Dear colleague,

The threshold of your recessed transistor is independent of the cap thickness left by the etch if cap and buffer have the same polarisation. I begin with a derivation that is **wrong**: it has this independence, yet in the model below it gives the threshold the wrong sign.

### Premises

From the gate down, the stack is a Schottky metal, an AlGaN cap (index $c$) of residual thickness $t_c$, an AlGaN barrier ($b$) of thickness $t_b$, a GaN channel ($g$) and a relaxed AlGaN buffer ($0$). The axis $z$ points towards the gate. The polarisation of layer $i$, spontaneous plus piezoelectric at the in-plane lattice constant of the buffer, has the $z$ component $-p_i$. With the field $F_i$ along $z$ and a common permittivity $\varepsilon$, the displacement is $D_i=\varepsilon F_i-p_i$. Within a layer the conduction-band edge obeys $dE_C/dz=qF_i$, where $q$ is the elementary charge.

I take the problem as one-dimensional and the buffer as field-free. I define threshold as the state in which $E_C$ at the top of the channel touches the channel Fermi level, our zero of energy, with no free or trapped charge in the layers or between them. Band offsets are additive, so the steps from GaN to barrier and from barrier to cap sum to $\Delta E_C$, the offset of the cap above GaN. At gate voltage $V$ the cap band edge at the metal lies at $q(\phi_B-V)$, where $q\phi_B$ is the Schottky barrier. Following $E_C$ from channel to gate gives

$$V_{th}=\phi_B-\frac{\Delta E_C}{q}-F_bt_b-F_ct_c. \tag{1}$$

The device is normally off if $V_{th}>0$.

All numbers belong to a model with these assumed parameters: $p_i=p_g+\kappa x_i$ for aluminium fraction $x_i$, with $\kappa$ = 0.05 C/m²; $\Delta E_C=\gamma x_c$, with $\gamma$ = 2 eV; $\varepsilon/\varepsilon_0$ = 9; and $\phi_B$ = 1.2 V for every cap composition. The stack has $x_0$ = 0.10, $x_b$ = 0.25 and $t_b$ = 8 nm.

### The wrong attempt

Referred to the field-free buffer, the cap has the field

$$F_c=\frac{p_c-p_0}{\varepsilon}. \tag{2}$$

The barrier lies on GaN, and that interface carries the bound charge $p_b-p_g$, so I write

$$F_b=\frac{p_b-p_g}{\varepsilon}\qquad\text{(wrong)}. \tag{3}$$

Equation (1) then becomes

$$V_{\rm wrong}=\phi_B-\frac{\Delta E_C}{q}-\frac{(p_b-p_g)t_b}{\varepsilon}-\frac{(p_c-p_0)t_c}{\varepsilon}. \tag{4}$$

For a matched cap, $p_c=p_0$, the thickness $t_c$ drops out and (4) gives -0.255 V. You would conclude that the device is normally on.

### The symptom

Give the barrier the composition of the cap. The two are now one uniform layer, and moving their imaginary boundary at fixed $t_b+t_c$ cannot change the threshold. Yet (4) changes with $t_b$ at the rate $-(p_0-p_g)/\varepsilon$ = −62.7 mV/nm.

Gauss's law exposes the same defect for any barrier composition. Equations (2) and (3) give $D_c=-p_0$ and $D_b=-p_g$. The cap/barrier interface would therefore need a free sheet charge $D_c-D_b=-(p_0-p_g)$, or 3.12 × 10¹² electrons per cm², which the premises exclude.

### The faulty line

The fault is in (3). A bound sheet charge fixes the jump of the field,

$$\varepsilon(F_b-F_g)=p_b-p_g,$$

so (3) tacitly sets $F_g=0$. But the channel/buffer interface carries the negative bound charge $p_g-p_0$, and with a field-free buffer this makes $F_g=(p_g-p_0)/\varepsilon$. Taking GaN as the reference omits this field.

### The mended derivation

Without free charge, $D$ is the same in every layer and equals its buffer value $-p_0$. Hence

$$F_i=\frac{p_i-p_0}{\varepsilon},$$

which confirms (2) and replaces (3). With the barrier-to-buffer difference $\sigma_b=p_b-p_0$, equation (1) gives

$$V_{th}=\phi_B-\frac{\Delta E_C}{q}-\frac{\sigma_bt_b}{\varepsilon}-\frac{(p_c-p_0)t_c}{\varepsilon}. \tag{5}$$

For $p_b=p_c$ the thicknesses enter through their sum, so the symptom is gone. For a matched cap the cap field vanishes at threshold, and

$$\boxed{V_{th}=\phi_B-\frac{\Delta E_C}{q}-\frac{\sigma_bt_b}{\varepsilon}}$$

wherever in the cap your etch stops. The model gives 0.247 V: the device is normally off.

### The size of the error

Subtracting (5) from (4) leaves

$$V_{\rm wrong}-V_{th}=-\frac{(p_0-p_g)t_b}{\varepsilon}=-\frac{\kappa x_0t_b}{\varepsilon},$$

which is -0.502 V, whatever the thickness and composition of the cap.

Now let the cap miss the buffer composition by one percentage point, $\delta x=x_c-x_0$ = ±0.01. By (5) the threshold moves from its matched value by $-\delta x\,(\gamma/q+\kappa t_c/\varepsilon)$, so it acquires a slope of ∓6.27 mV per nanometre of cap.

| $\delta x$ | $t_c$ (nm) | $V_{th}$ (V) | $V_{\rm wrong}$ (V) |
|---|---|---|---|
| −0.01 | 5 | 0.298 | -0.204 |
| −0.01 | 15 | 0.361 | -0.141 |
| 0 | any | 0.247 | -0.255 |
| +0.01 | 5 | 0.196 | -0.306 |
| +0.01 | 15 | 0.133 | -0.369 |

Between these two cap thicknesses the mismatch spreads the threshold by 62.7 mV. The error from the slip is 8.0 times as large and reverses the sign in every row.

The slope you measure in a series of recess depths cannot separate (4) from (5), because both have the same derivative with respect to $t_c$. A series of barrier thicknesses can: (5) predicts $-\kappa(x_b-x_0)/\varepsilon$ = −94.1 mV/nm, whereas the wrong formula predicts $-\kappa x_b/\varepsilon$ = −157 mV/nm.

The barrier thickness $t_b$ is varied in the plot at $x_b$ = 0.25 with a matched cap, $x_c=x_0$ = 0.10, so both lines hold for any cap thickness. They start together at $\phi_B-\Delta E_C/q$ = 1 V, but (4) crosses zero at 6.4 nm and (5) only at 10.6 nm. Between these thicknesses, where the model's 8 nm barrier lies, the wrong formula calls a normally-off device normally on.

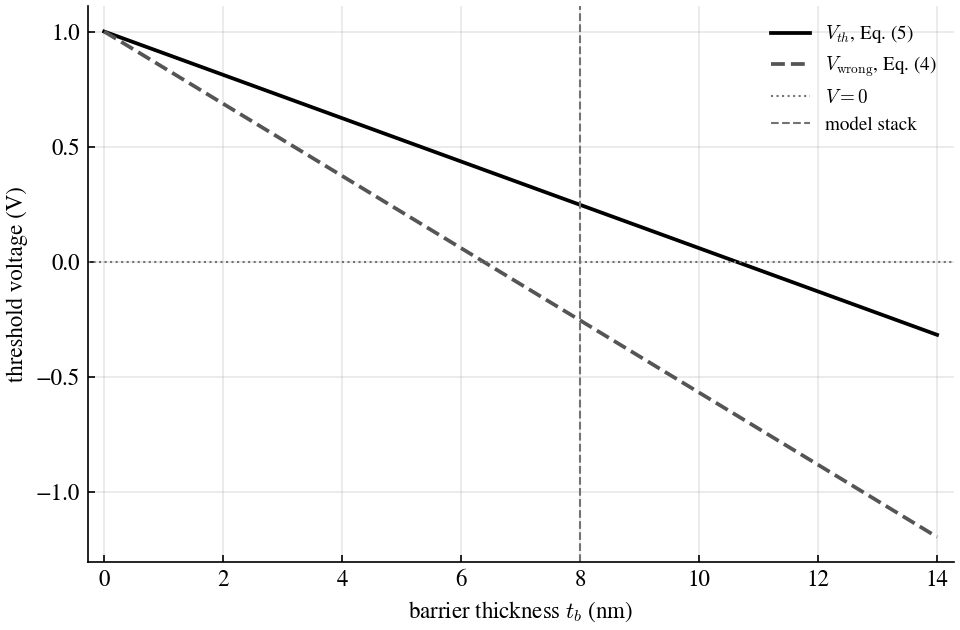

